# Starved-core condition for zero-order deposition between stacked wafers

## Statement

Wafers of radius $R$ stand coaxially in a hot-wall tube, with a gap of width $d$ between neighbours. Tungsten is deposited by $\mathrm{WF_6+3H_2\to W+6HF}$, one atom for each WF₆ molecule consumed. The premises are:

1. The state is steady, isothermal and axisymmetric. The WF₆ number density $c(r)\ge0$ is taken as uniform across the width of the gap and equals $c_e>0$ at the rim.
2. WF₆ is dilute and diffuses with a constant coefficient $D$. There is no bulk flow in the gap.
3. The reaction is of zero order in WF₆. Each of the two faces consumes $\theta w$ molecules per unit area and time, with $w$ constant. Where $c>0$, $\theta=1$. Where $c=0$, the surface takes what reaches it, with $0\le\theta\le1$.

The effectiveness factor $\eta$ is the area average of $\theta$. The starvation number is

$$\Phi=\frac{wR^2}{2Dd\,c_e}.\tag{1}$$

**General result.** For $\Phi\le1$ the whole wafer is coated at the full rate, and $\eta=1$. For $\Phi>1$ the centre starves: a core of radius $p$ stays bare, and the ring outside it is coated at the full rate. Then

$$c_e=\frac{w}{2Dd}\left[R^2-p^2-2p^2\ln\frac Rp\right],\qquad \eta=1-\frac{p^2}{R^2}.\tag{2}$$

**Two-site model.** Let the wafer be divided into a central disc and an outer ring of equal area, each represented by one site placed at the mean diffusion resistance of its zone from the rim. With $\ell=\ln2$ and $\Phi_*=2/(1-\ell)$, the effectiveness factor of this model is

$$\eta_m=\begin{cases}1,&\Phi\le1,\\[4pt] \dfrac{\ell+1/\Phi}{1+\ell},&1\le\Phi\le\Phi_*,\\[8pt] \dfrac{1}{(1-\ell)\,\Phi},&\Phi\ge\Phi_*.\end{cases}\tag{3}$$

Its inner site starves at $\Phi=1$, the general threshold. That site becomes bare at $\Phi_*$ = 6.52, the value at which the core of (2) covers the central disc. Thus $\eta_m=\eta$ for $\Phi\le1$ and at $\Phi=\Phi_*$. At every other $\Phi$, $\eta_m<\eta$.

## Proof of the general result

The inward diffusive flow through a cylinder of radius $r$ equals the consumption on both faces inside it:

$$2\pi r\,d\,D\,\frac{\mathrm dc}{\mathrm dr}=2w\int_0^r\theta\,2\pi r'\,\mathrm dr'.$$

With the area coordinate $u=r^2/R^2$ and $y=c/c_e$, this becomes

$$u\,\frac{\mathrm dy}{\mathrm du}=\Phi\int_0^u\theta(v)\,\mathrm dv,\qquad y(1)=1.\tag{4}$$

The right side is non-negative, so $y$ does not decrease outwards. Any region with $y=0$ is therefore a central disc $u\le q$, where $q=p^2/R^2$. Inside that disc the gradient vanishes, and (4) gives $\theta=0$. Outside it $y>0$ and $\theta=1$. Hence $\eta=1-q$, and for $u>q$

$$u\,\frac{\mathrm dy}{\mathrm du}=\Phi\,(u-q).$$

Without a core, $q=0$ and $y=1-\Phi(1-u)$. This profile is non-negative at the centre if and only if $\Phi\le1$.

With a core, integration from $y(q)=0$ gives $y=\Phi\,[u-q-q\ln(u/q)]$. The rim condition then requires

$$\frac1\Phi=G(q)\equiv1-q+q\ln q,\tag{5}$$

which is the first relation of (2). Since $G'(q)=\ln q<0$, the function $G$ falls monotonically from 1 to 0 on $0<q<1$. Equation (5) therefore has one root in this interval for each $\Phi>1$ and none for $\Phi\le1$. This proves the general result.

## Construction of the two-site model

Dividing (4) by $u$, integrating from centre to rim and exchanging the order of integration gives

$$1-y(0)=\Phi\int_0^1\theta(u)\,\ln\frac1u\;\mathrm du.\tag{6}$$

The weight in this integral is a diffusion resistance, that is, a density difference divided by the flow it drives. The annulus between $r$ and $R$ has the resistance

$$\frac{\ln(R/r)}{2\pi Dd}=\frac{\ln(1/u)}{4\pi Dd}.$$

If $\theta$ is constant within a zone, the consumption of that zone can be concentrated on one circle without changing (6). The circle must lie where $\ln(1/u)$ equals its average over the zone. Each such circle is a site, and premise 3 is applied to the density at the site.

A single site for the whole wafer has $\int_0^1\ln(1/u)\,\mathrm du=1$, so that $1-y=\Phi\theta$. It starves at $\Phi=1$, but its rate $\theta=1/\Phi$ beyond the threshold stays positive. A bare region beside a coated one needs at least two sites.

Take zone 1 as $0\le u\le\tfrac12$ and zone 2 as $\tfrac12\le u\le1$. The averages are

$$2\int_0^{1/2}\ln\frac1u\,\mathrm du=1+\ell,\qquad 2\int_{1/2}^1\ln\frac1u\,\mathrm du=1-\ell.$$

The sites therefore lie at $u_1=1/(2e)$ and $u_2=2/e$, where $e$ is the base of natural logarithms. They form a chain from the rim to site 2 to site 1, with the resistances

$$Z_{e2}=\frac{1-\ell}{4\pi Dd},\qquad Z_{21}=\frac{2\ell}{4\pi Dd}.$$

Each zone has the area $\pi R^2/2$ on each of two faces, so site $i$ consumes $\theta_i\,\pi wR^2$ molecules per unit time. The first resistance carries the consumption of both sites and the second that of site 1. In scaled densities,

$$1-y_2=\tfrac12\Phi(1-\ell)(\theta_1+\theta_2),\qquad y_2-y_1=\Phi\ell\,\theta_1.\tag{7}$$

## Solution of the model

By (7), $y_1\le y_2$. This leaves three cases, in each of which $\eta_m=(\theta_1+\theta_2)/2$.

**Both sites supplied.** With $\theta_1=\theta_2=1$,

$$y_2=1-\Phi(1-\ell),\qquad y_1=1-\Phi.$$

The inner density equals the centre density of the general solution and reaches zero at $\Phi=1$.

**Inner site starved.** With $y_1=0$ and $\theta_2=1$, the sum of the two equations (7) is $1=\tfrac12\Phi\,[(1+\ell)\theta_1+1-\ell]$. Hence

$$\theta_1=\frac{2/\Phi-(1-\ell)}{1+\ell},\qquad y_2=\Phi\ell\,\theta_1.$$

The rate $\theta_1$ falls from 1 at $\Phi=1$ to 0 at $\Phi=\Phi_*$, where $y_2$ vanishes too.

**Both sites starved.** With $y_1=y_2=0$, no flow passes between the sites. The inner site is bare, and

$$\theta_1=0,\qquad\theta_2=\frac{2}{(1-\ell)\,\Phi}.$$

The condition $\theta_2\le1$ requires $\Phi\ge\Phi_*$. Averaging the two rates in each case gives (3).

## Comparison with the general result

Put $s=1/\Phi$. For $\Phi>1$, equation (5) reads

$$s=\eta+(1-\eta)\ln(1-\eta).$$

Its derivatives are $\mathrm ds/\mathrm d\eta=\ln(1/q)>0$ and $\mathrm d^2s/\mathrm d\eta^2=1/q>0$. The inverse function $\eta(s)$ is therefore increasing and strictly concave.

The model value (3) is piecewise linear in $s$. It joins the points $(s,\eta)=(0,0)$, $(1/\Phi_*,\tfrac12)$ and $(1,1)$. All three lie on the general curve, because $G(1)=0$, $G(\tfrac12)=(1-\ell)/2$ and $G(q)\to1$ as $q\to0$. The model thus consists of two chords of a strictly concave curve. It agrees with the curve at their ends and lies below it in between, as stated.

On each chord the difference is greatest where the slopes agree. This requires $\ln(1/q)=1\pm\ell$, so the edge of the core then passes through a site. At $q=u_1$ and $q=u_2$ the differences $\eta-\eta_m$ are, respectively,

$$\Delta_1=\frac{1}{2e(1+\ell)},\qquad\Delta_2=\frac{2/e-\ell}{1-\ell}.$$

The first is 0.109 and occurs at $\Phi$ = 1.98. The second is 0.139 and occurs at $\Phi$ = 26.0.

## Numerical example

Take $R$ = 100 mm, $d$ = 5 mm and a temperature $T$ = 600 K. The model process has an assumed diffusion coefficient $D$ = 200 cm²/s and an assumed consumption flux $w$ = 3 × 10¹⁴ cm⁻² s⁻¹. The values below belong to this model.

The sites lie at radii of 42.9 mm and 85.8 mm. Each can consume up to 9.42 × 10¹⁶ molecules per second. The resistances are $Z_{e2}$ = 244 s/m³ and $Z_{21}$ = 1100 s/m³.

For an ideal gas the WF₆ partial pressure at the rim is $P_e=c_ek_BT$. Equation (1) then reads $\Phi=P_c/P_e$, with

$$P_c=\frac{k_BT\,wR^2}{2Dd}.$$

Here $P_c$ = 1.24 Pa, and the inner site becomes bare at $P_c/\Phi_*$ = 0.191 Pa. In the table, $p$ and $\eta$ come from (2), and the last three columns come from the two-site model.

Since $s=1/\Phi=P_e/P_c$, the two chords of the model appear as straight lines when $\eta$ and $\eta_m$ are plotted against $P_e$ below $P_c$, with $R$, $d$, $T$, $D$ and $w$ fixed at the values above. The chords meet on the concave general curve at 0.191 Pa, where the inner site becomes bare. They fall furthest below it at 0.627 Pa and 0.0478 Pa, by $\Delta_1$ = 0.109 and $\Delta_2$ = 0.139 respectively.

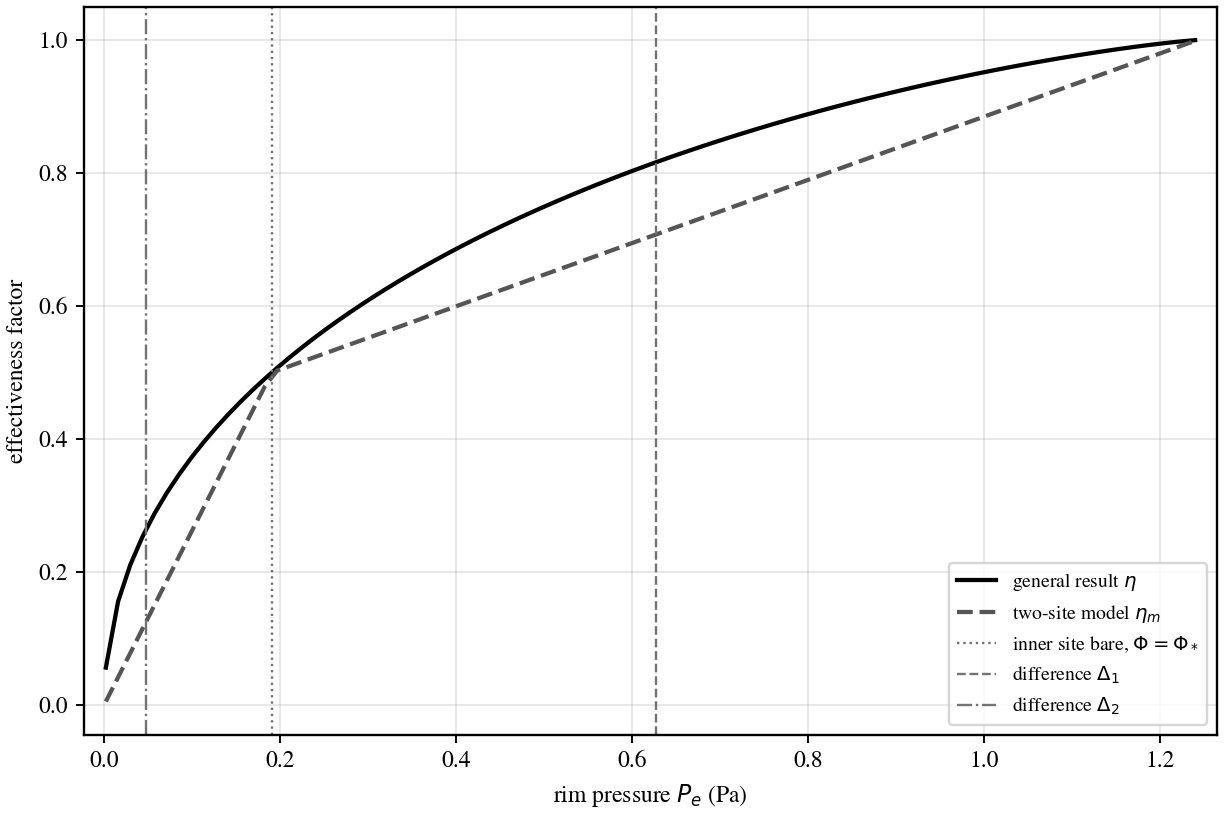

| $P_e$ (Pa) | $\Phi$ | $p$ (mm) | $\eta$ | $\theta_1$ | $\theta_2$ | $\eta_m$ |
|---|---|---|---|---|---|---|
| 2 | 0.621 | 0 | 1 | 1 | 1 | 1 |
| 1 | 1.24 | 22.0 | 0.952 | 0.769 | 1 | 0.885 |
| 0.5 | 2.49 | 50.1 | 0.749 | 0.294 | 1 | 0.647 |
| 0.191 | 6.52 | 70.7 | 1/2 | 0 | 1 | 1/2 |
| 0.1 | 12.4 | 79.2 | 0.373 | 0 | 0.525 | 0.262 |
| 0.05 | 24.9 | 85.4 | 0.270 | 0 | 0.262 | 0.131 |

Because the two descriptions share the threshold $\Phi=1$, they give the same condition on the spacing for a fully coated wafer:

$$d\ge\frac{wR^2}{2Dc_e}.$$

At $P_e$ = 0.5 Pa, widening the gap from 5 mm to 12.4 mm removes the bare core of radius 50.1 mm.